\section*{Apparent Arrhenius barrier and false attempt frequency}

A retention bake measures, at several temperatures, the rate at which stored bits reverse. When the barrier against reversal depends on temperature, the slope of the Arrhenius plot is the barrier extrapolated linearly to absolute zero, and the temperature coefficient of the barrier passes into the fitted prefactor.

\subsection*{Premises and conventions}

\textbf{P1.} A bit is the free layer of a magnetic tunnel junction with two equivalent states, held without applied field or current. At a fixed absolute temperature $T$ it jumps from either state to the other at a rate $\Gamma(T)$ that does not depend on time or on earlier jumps. The retention time is defined as the mean dwell time, $\tau=1/\Gamma$.

\textbf{P2.} On an interval $J$ of positive temperatures, which contains the bake temperatures and the temperature of use, the rate is
\begin{equation}\label{eq:rate}
\Gamma(T)=f_0\exp\left[-\frac{E(T)}{kT}\right].
\end{equation}
Here $k$ is Boltzmann's constant and $E(T)>0$ is the free-energy barrier, twice continuously differentiable on $J$. The attempt frequency $f_0$ is constant unless stated otherwise. The thermal stability factor is $\Delta=E/(kT)$.

A prime denotes $d/dT$. Logarithms are natural, and a rate under a logarithm is measured in a fixed unit. The \emph{Arrhenius plot} is the graph of $y=\ln\Gamma$ against $x=-1/(kT)$. A straight line in this plot represents a law
\begin{equation}\label{eq:line}
\Gamma_A(T)=f_A\exp\left(-\frac{E_A}{kT}\right),\qquad \tau_A=\frac{1}{\Gamma_A},
\end{equation}
with constant slope $E_A$ and with intercept $\ln f_A$ at $x=0$. For the tangent to the plot these parameters are written $E_a$ and $f_a$ and are called the apparent barrier and the apparent attempt frequency.

\subsection*{Statements}

\textbf{1. Tangent.} The tangent to the Arrhenius plot at temperature $T$ has
\begin{equation}\label{eq:main}
E_a=E-T\frac{dE}{dT},\qquad
f_a=f_0\exp\left(-\frac{1}{k}\frac{dE}{dT}\right).
\end{equation}
In terms of the logarithmic softening rate $\eta=-TE'/E$,
\begin{equation}\label{eq:eta}
E_a=(1+\eta)E,\qquad \frac{f_a}{f_0}=e^{\eta\Delta}.
\end{equation}
A barrier that falls with temperature therefore gives $E_a>E$ and $f_a>f_0$. The excess of the barrier is linear in $\eta$, while the excess of the prefactor is exponential in $\eta\Delta$.

\textbf{2. Finite bake range.} The line through the rates at two temperatures $T_1<T_2$, where the barriers are $E_1$ and $E_2$, has
\begin{equation}\label{eq:chord}
E_A=\frac{T_2E_1-T_1E_2}{T_2-T_1},\qquad
f_A=f_0\exp\left[-\frac{E_2-E_1}{k(T_2-T_1)}\right].
\end{equation}
A least-squares line through the rates at two or more distinct temperatures $T_i$, with positive weights $w_i$, has
\begin{equation}\label{eq:ls}
E_A=\bar E-s\bar T,\qquad f_A=f_0e^{-s/k},
\end{equation}
where bars denote means with weights $u_i=w_i/T_i^2$ and
\begin{equation}\label{eq:s}
s=\frac{\sum_{i<j}u_iu_j(T_j-T_i)(E_j-E_i)}{\sum_{i<j}u_iu_j(T_j-T_i)^2}.
\end{equation}

\textbf{3. Hidden linear term.} The curvature of the Arrhenius plot is governed by
\begin{equation}\label{eq:curv}
\frac{d^2y}{dx^2}=-kT^3E''.
\end{equation}
A straight plot thus shows that the barrier is linear in $T$, and does not show that it is constant. The rates of one kind of bit cannot separate a linear term in $E(T)$ from the value of $f_0$.

\textbf{4. Compensation.} Let a family of bits, labelled by $\nu$, share $f_0$ and have barriers $E_\nu(T)=\varepsilon_\nu g(T)$, with constants $\varepsilon_\nu>0$ and a common function $g>0$ that has $g'<0$ on $J$. Let all members be fitted in the same way, at the same temperatures and with the same weights. Then
\begin{equation}\label{eq:comp}
\ln\frac{f_{A,\nu}}{f_0}=\frac{E_{A,\nu}}{kT_*},
\end{equation}
with one compensation temperature $T_*$ for the whole family. All fitted lines pass through the rate $f_0$ at $T_*$. For the tangent at $T$ and for the two-temperature fit, respectively,
\begin{equation}\label{eq:tstar}
T_*=T-\frac{g(T)}{g'(T)},\qquad
T_*=\frac{T_2g_1-T_1g_2}{g_1-g_2},
\end{equation}
where $g_i=g(T_i)$.

\textbf{5. Extrapolation.} The two-temperature fit predicts at a temperature of use $T_u<T_1$ a retention time $\tau_A$ that obeys
\begin{equation}\label{eq:extra}
\ln\frac{\tau_A(T_u)}{\tau(T_u)}=-\frac{E''(\xi)\,(T_1-T_u)(T_2-T_u)}{2kT_u}
\end{equation}
for some $\xi$ between $T_u$ and $T_2$. It overestimates the retention time if $E''<0$ throughout this range, underestimates it if $E''>0$, and reproduces it if the barrier is linear. Combining the fitted slope with the true attempt frequency gives instead
\begin{equation}\label{eq:mix}
\tau_{\mathrm{mix}}=\frac{1}{f_0}\exp\left(\frac{E_A}{kT_u}\right)=\frac{f_A}{f_0}\,\tau_A(T_u).
\end{equation}

All five statements rest on P1 and P2. Statement 4 needs in addition the scaling premise given in it.

\subsection*{Derivation}

\paragraph{The rate from a bake.} Let identical bits be written into one state, and let $P(t)$ be the probability that a bit is found reversed after a bake of duration $t$. By P1, unreversed bits add to $P$ at the rate $\Gamma(1-P)$ and reversed bits return at the rate $\Gamma P$. Hence $dP/dt=\Gamma(1-2P)$ with $P(0)=0$. Integration and inversion give
\begin{equation}\label{eq:P}
P=\frac12\left(1-e^{-2\Gamma t}\right),\qquad
\Gamma=-\frac{\ln(1-2P)}{2t}.
\end{equation}
Each bake temperature thus supplies one point of the Arrhenius plot, without any assumption about $E$ or $f_0$.

\paragraph{Proof of Statement 1.} The logarithm of \eqref{eq:rate} is $y=\ln f_0-E/(kT)$. Both the explicit $T$ and the barrier contribute to its derivative:
\begin{equation}\label{eq:dy}
\frac{dy}{dT}=\frac{E}{kT^2}-\frac{E'}{kT}.
\end{equation}
From $x=-1/(kT)$ follows $dx/dT=1/(kT^2)$, so that $d/dx=kT^2\,d/dT$. The slope of the plot is therefore
\begin{equation}\label{eq:slope}
E_a=\frac{dy}{dx}=kT^2\frac{dy}{dT}=E-TE'.
\end{equation}
The tangent passes through the point $(x,y)$ with this slope, and it reaches $x=0$ at the height
\begin{equation}\label{eq:intercept}
\ln f_a=y-xE_a=\ln f_0-\frac{E}{kT}+\frac{E-TE'}{kT}=\ln f_0-\frac{E'}{k}.
\end{equation}
The barrier itself cancels from the intercept, and its derivative remains. Exponentiation completes \eqref{eq:main}. Substituting $E'=-\eta E/T$ gives $E_a=E+\eta E$ and $-E'/k=\eta E/(kT)=\eta\Delta$, which is \eqref{eq:eta}.

Since $E$ is a free-energy difference, $S=-E'$ is the activation entropy and $H=E+TS$ the activation enthalpy. In these terms the result reads $E_a=H$ and $f_a=f_0e^{S/k}$. The slope measures the enthalpy, and the entropy multiplies the prefactor. The two changes cancel at the temperature of the tangent, because $H-TS=E$ and so $f_ae^{-E_a/(kT)}=\Gamma(T)$.

If $f_0$ is allowed to be a differentiable function of $T$, the term $(\ln f_0)'$ is added to \eqref{eq:dy}. The same two steps then give
\begin{equation}\label{eq:general}
\begin{aligned}
E_a&=E-TE'+kT^2(\ln f_0)',\\
f_a&=f_0\exp\left[-\frac{E'}{k}+T(\ln f_0)'\right].
\end{aligned}
\end{equation}
A power law $f_0\propto T^n$ adds $nkT$ to the apparent barrier and multiplies the apparent attempt frequency by $e^n$. This factor is independent of $\Delta$, whereas at fixed $\eta>0$ the factor $e^{\eta\Delta}$ grows with $\Delta$. From here on $f_0$ is constant again.

\paragraph{Arrhenius lines as linear barriers.} Given any line \eqref{eq:line}, define
\begin{equation}\label{eq:L}
s=-k\ln\frac{f_A}{f_0},\qquad L(T)=E_A+sT.
\end{equation}
Then $f_0e^{-L/(kT)}=f_0e^{-s/k}e^{-E_A/(kT)}=\Gamma_A$. Every Arrhenius line is thus the rate law \eqref{eq:rate} with the true attempt frequency and a linear barrier $L$. Conversely, every linear function $L$ defines one Arrhenius line, with $E_A=L(0)$ and $f_A=f_0e^{-s/k}$. Dividing the true rate by the rate on the line gives
\begin{equation}\label{eq:resid}
\ln\frac{\Gamma(T)}{\Gamma_A(T)}=\ln\frac{\tau_A(T)}{\tau(T)}=\frac{L(T)-E(T)}{kT}.
\end{equation}
Fitting a line to the Arrhenius plot is therefore the same as approximating $E(T)$ by a linear function. For the tangent, \eqref{eq:main} gives $s=E'$, so $L$ is the tangent to $E(T)$, and $E_a$ is the value of that tangent at $T=0$. This value need not equal the barrier at absolute zero, since it is fixed by the behaviour of $E$ near the bake temperature.

\paragraph{Proof of Statement 2.} A line through the rates at $T_1$ and $T_2$ makes \eqref{eq:resid} vanish at both temperatures. Hence $L(T_1)=E_1$ and $L(T_2)=E_2$, and $L$ is the chord of the barrier:
\begin{equation}\label{eq:Lchord}
L(T)=E_1+\frac{E_2-E_1}{T_2-T_1}\,(T-T_1).
\end{equation}
Its value at $T=0$ and its slope, inserted in \eqref{eq:L}, give \eqref{eq:chord}.

A least-squares fit minimises the weighted sum of the squared residuals of $\ln\Gamma$. By \eqref{eq:resid} this sum is
\begin{equation}\label{eq:Q}
Q=\sum_i w_i\left[\ln\frac{\Gamma(T_i)}{\Gamma_A(T_i)}\right]^2
=\frac{1}{k^2}\sum_i u_i\,(E_A+sT_i-E_i)^2 .
\end{equation}
Because $s$ and $f_A$ determine each other, $Q$ may be minimised over $E_A$ and $s$. For distinct temperatures it is a strictly convex quadratic function of these two variables, so its stationary point is its minimum. The condition $\partial Q/\partial E_A=0$ gives $E_A=\bar E-s\bar T$, which is \eqref{eq:ls}. With this value, $\partial Q/\partial s=0$ becomes
\begin{equation}\label{eq:normal}
s\sum_i u_i(T_i-\bar T)^2=\sum_i u_i(T_i-\bar T)(E_i-\bar E).
\end{equation}
For any two sets of numbers $a_i$ and $b_i$, expansion of the products shows that
\begin{equation}\label{eq:pairs}
\sum_{i<j}u_iu_j(a_j-a_i)(b_j-b_i)=\Bigl(\sum_j u_j\Bigr)\sum_i u_i(a_i-\bar a)(b_i-\bar b).
\end{equation}
Applying this identity to both sides of \eqref{eq:normal} yields \eqref{eq:s}. That formula makes $s$ a mean of the chord slopes $(E_j-E_i)/(T_j-T_i)$ with the positive weights $u_iu_j(T_j-T_i)^2$. If the barrier falls throughout the bake range, every chord slope is negative, so $s<0$ and $f_A>f_0$. Adding bake temperatures within that range or changing the weights cannot remove the excess.

\paragraph{Proof of Statement 3.} Differentiating \eqref{eq:slope} gives $E_a'=E'-E'-TE''=-TE''$. Multiplication by $kT^2$ converts this into the derivative with respect to $x$ and proves \eqref{eq:curv}. The plot is straight on an interval if $E''$ vanishes there, and conversely, whatever the value of $E'$.

Next let $c$ be a constant for which $E+cT$ stays positive on $J$, and make the replacement
\begin{equation}\label{eq:gauge}
E(T)\to E(T)+cT,\qquad f_0\to f_0e^{c/k}.
\end{equation}
The exponential in \eqref{eq:rate} acquires the factor $e^{-c/k}$, which cancels the factor gained by $f_0$. The rate is unchanged at every temperature, and by \eqref{eq:P} so is the outcome of every bake. The barrier follows from the rates as $E=kT\ln(f_0/\Gamma)$ once $f_0$ is supplied by further information.

\paragraph{Proof of Statement 4.} The tangent, the chord and the least-squares line all depend linearly on the function to which they are fitted. If $\ell(T)=\ell_0+\ell_1T$ is the line fitted to $g$, the line fitted to $E_\nu$ is therefore $\varepsilon_\nu\ell(T)$. The slope $\ell_1$ is a derivative of $g$, a chord slope or a mean of chord slopes, and is negative because $g'<0$. The line $\ell$ takes a positive value at a positive temperature, namely at the point of tangency or at $\bar T$, so $\ell_0>0$. By \eqref{eq:L},
\begin{equation}\label{eq:family}
E_{A,\nu}=\varepsilon_\nu\ell_0,\qquad
\ln\frac{f_{A,\nu}}{f_0}=-\frac{\varepsilon_\nu\ell_1}{k}.
\end{equation}
Elimination of $\varepsilon_\nu$ gives \eqref{eq:comp} with $T_*=-\ell_0/\ell_1>0$, which is the temperature at which $\ell$ vanishes. For the tangent, $\ell_0=g-Tg'$ and $\ell_1=g'$. For the chord, $\ell_0=(T_2g_1-T_1g_2)/(T_2-T_1)$ and $\ell_1=(g_2-g_1)/(T_2-T_1)$. These values give \eqref{eq:tstar}.

Inserting \eqref{eq:comp} in \eqref{eq:line} leads to
\begin{equation}\label{eq:cross}
\Gamma_{A,\nu}(T)=f_0\exp\left[-\frac{E_{A,\nu}}{k}\left(\frac1T-\frac1{T_*}\right)\right].
\end{equation}
At $T_*$ a larger fitted barrier is fully compensated by its larger prefactor, and all lines meet at the rate $f_0$. The true rates of two members have the ratio $\exp[-(\varepsilon_\nu-\varepsilon_\mu)g/(kT)]$, which differs from one everywhere on $J$ when $\varepsilon_\nu\ne\varepsilon_\mu$. The crossing is thus a property of the extrapolated lines. Equation \eqref{eq:comp} also shows that the graph of $\ln f_{A,\nu}$ against $E_{A,\nu}$ has the intercept $\ln f_0$. Under the scaling premise, two members with different $\varepsilon_\nu$ supply the information that Statement 3 requires.

\paragraph{Proof of Statement 5.} With $L$ the chord \eqref{eq:Lchord}, define
\begin{equation}\label{eq:phi}
\varphi(T)=E(T)-L(T)-C\,(T-T_1)(T-T_2),
\end{equation}
and choose the constant $C$ so that $\varphi(T_u)=0$. Then $\varphi$ vanishes at $T_u$, $T_1$ and $T_2$. By Rolle's theorem $\varphi'$ has a zero in each of the two intervals between these temperatures, and by the same theorem $\varphi''$ has a zero $\xi$ between those two zeros. Since $L''=0$, this means $C=E''(\xi)/2$. The condition $\varphi(T_u)=0$ now reads
\begin{equation}\label{eq:remainder}
E(T_u)-L(T_u)=\tfrac12E''(\xi)\,(T_1-T_u)(T_2-T_u).
\end{equation}
Insertion in \eqref{eq:resid} gives \eqref{eq:extra}. Both temperature differences are positive, so the logarithm has the sign opposite to that of $E''(\xi)$. Finally, \eqref{eq:line} gives $e^{E_A/(kT_u)}=f_A\tau_A(T_u)$, and division by $f_0$ proves \eqref{eq:mix}. The error of the fitted pair $(E_A,f_A)$ comes from the curvature of the barrier. Replacing $f_A$ by $f_0$ brings in the further factor $e^{-s/k}$, which is present even for a linear barrier.

\subsection*{Numerical illustration: a CoFeB/MgO retention bake}

A model of a perpendicular CoFeB/MgO free layer is baked between $150\,^\circ$C and $250\,^\circ$C and used at $85\,^\circ$C. Its parameters and temperature laws are assumed, and the results below belong to the model.

The layer is a disc of diameter $D$, area $A=\pi D^2/4$ and thickness $d$. Its magnetisation $M_s$ is assumed to stay uniform, at an angle $\theta$ to the normal, with demagnetising factors of one along the normal and zero in the plane. With an interface anisotropy energy $K_i$ per unit area, the angular part of the free energy is, in SI units,
\begin{equation}\label{eq:F}
F(\theta)=-A\left(K_i-\tfrac12\mu_0M_s^2d\right)\cos^2\theta .
\end{equation}
For a positive bracket the minima lie at $\theta=0$ and $\theta=\pi$, and the barrier is $F(\pi/2)-F(0)$. Assume $M_s=M_0(1-T/T_C)^{1/3}$ below a Curie temperature $T_C$, and $K_i=K_0(M_s/M_0)^2$. Both terms then share one temperature factor:
\begin{equation}\label{eq:model}
E(T)=E_0\left(1-\frac{T}{T_C}\right)^{p},\qquad
E_0=A\left(K_0-\tfrac12\mu_0M_0^2d\right),
\end{equation}
with $p=2/3$. Differentiation gives
\begin{equation}\label{eq:modeld}
\eta=\frac{pT}{T_C-T},\qquad E''=-\frac{p(1-p)E}{(T_C-T)^2}<0 .
\end{equation}

The assumed values are $D=30$ nm, $d=1$ nm, $M_0=1200$ kA/m, $K_0=1.5$ mJ/m$^2$, $T_C=700$ K and $f_0=1$ GHz. They give $E_0=2.63$ eV. Equations \eqref{eq:rate} and \eqref{eq:eta} yield the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ ($^\circ$C) & $E$ (eV) & $\Delta$ & $\tau$ (s) & $\eta$ & $E_a$ (eV) & $f_a$ (s$^{-1}$)\\
\hline
$150$ & $1.41$ & $38.8$ & $7.1 \times 10^{7}$ & $1.02$ & $2.86$ & $1.5 \times 10^{26}$\\
$200$ & $1.24$ & $30.4$ & $1.6 \times 10^{4}$ & $1.39$ & $2.96$ & $2.2 \times 10^{27}$\\
$250$ & $1.05$ & $23.3$ & $13$ & $1.97$ & $3.12$ & $8.7 \times 10^{28}$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:P}, a bake of $3600$ s at the lowest temperature reverses a bit with probability $5.1 \times 10^{-5}$, and one of $10$ s at the highest with probability $0.39$. The line through the two corresponding rates has, by \eqref{eq:chord},
\begin{equation}\label{eq:numbers}
E_A=2.96\ \mathrm{eV},\qquad f_A=2.6 \times 10^{27}\ \mathrm{s}^{-1}.
\end{equation}
The fitted barrier is more than twice the true barrier at the middle temperature, and it exceeds even $E_0$. The prefactor is $2.6 \times 10^{18}$ times the attempt frequency, as the result of a chord slope of $-3.65$ meV/K. At the middle temperature the line gives $\tau_A/\tau=0.85$, while $\tau$ changes by a factor of $5.5 \times 10^{6}$ across the range. A least-squares fit to all three rates with equal weights $w_i$ gives $2.96$ eV and $2.3 \times 10^{27}$ s$^{-1}$.

Discs of different diameter form a family in the sense of Statement 4, since $E_0\propto D^2$. For assumed diameters of $28$ nm and $32$ nm the two-temperature fit gives barriers of $2.58$ eV and $3.37$ eV, with prefactors of $1.1 \times 10^{25}$ s$^{-1}$ and $9.0 \times 10^{29}$ s$^{-1}$, although $f_0$ is the same. The fitted lines meet at $T_*=810$ K. This lies above $T_C$, outside the range in which the model has a barrier.

How can the fitted barrier exceed the true barrier at every temperature? The figure shows $E(T)$ for the disc of 30 nm, drawn as zero above $T_C=700$ K, together with its chord $L(T)$ through the bake temperatures $T_1$ and $T_2$. The two nearly coincide across the bake range, but outside it the chord lies above the concave barrier: it reaches $E_A=2.96$ eV at $T=0$, where the true barrier is only $E_0=2.63$ eV, and falls to zero only at $T_*=810$ K.

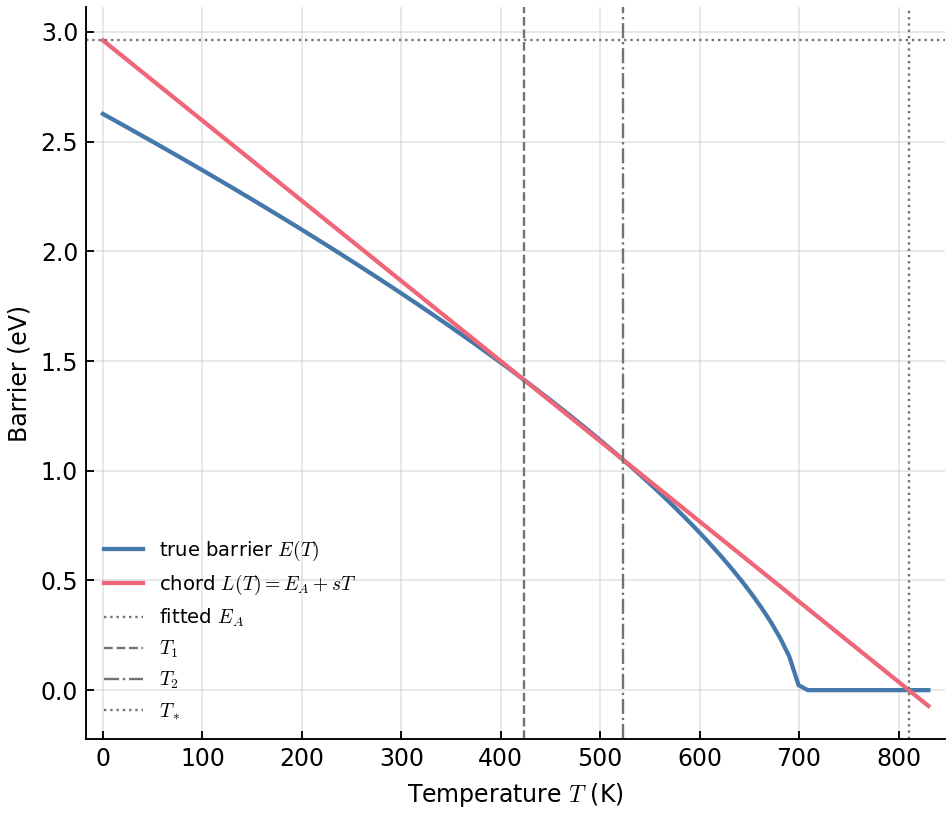

At the temperature of use, the disc of $30$ nm has $\Delta=52.8$ and $\tau=8.2 \times 10^{13}$ s. In the model $|E''|\propto(1-T/T_C)^{p-2}$ increases with $T$, so setting $\xi=T_u$ and $\xi=T_2$ in \eqref{eq:extra} bounds $\tau_A/\tau$ between $1.7$ and $3.7$. Direct evaluation gives $\tau_A=1.8 \times 10^{14}$ s, a ratio of $2.2$. Reading $E_A$ as the barrier and keeping $f_0$ gives instead a stability factor of $95.9$ and $\tau_{\mathrm{mix}}=4.7 \times 10^{32}$ s, which overestimates the retention time of the model by a factor of $5.7 \times 10^{18}$.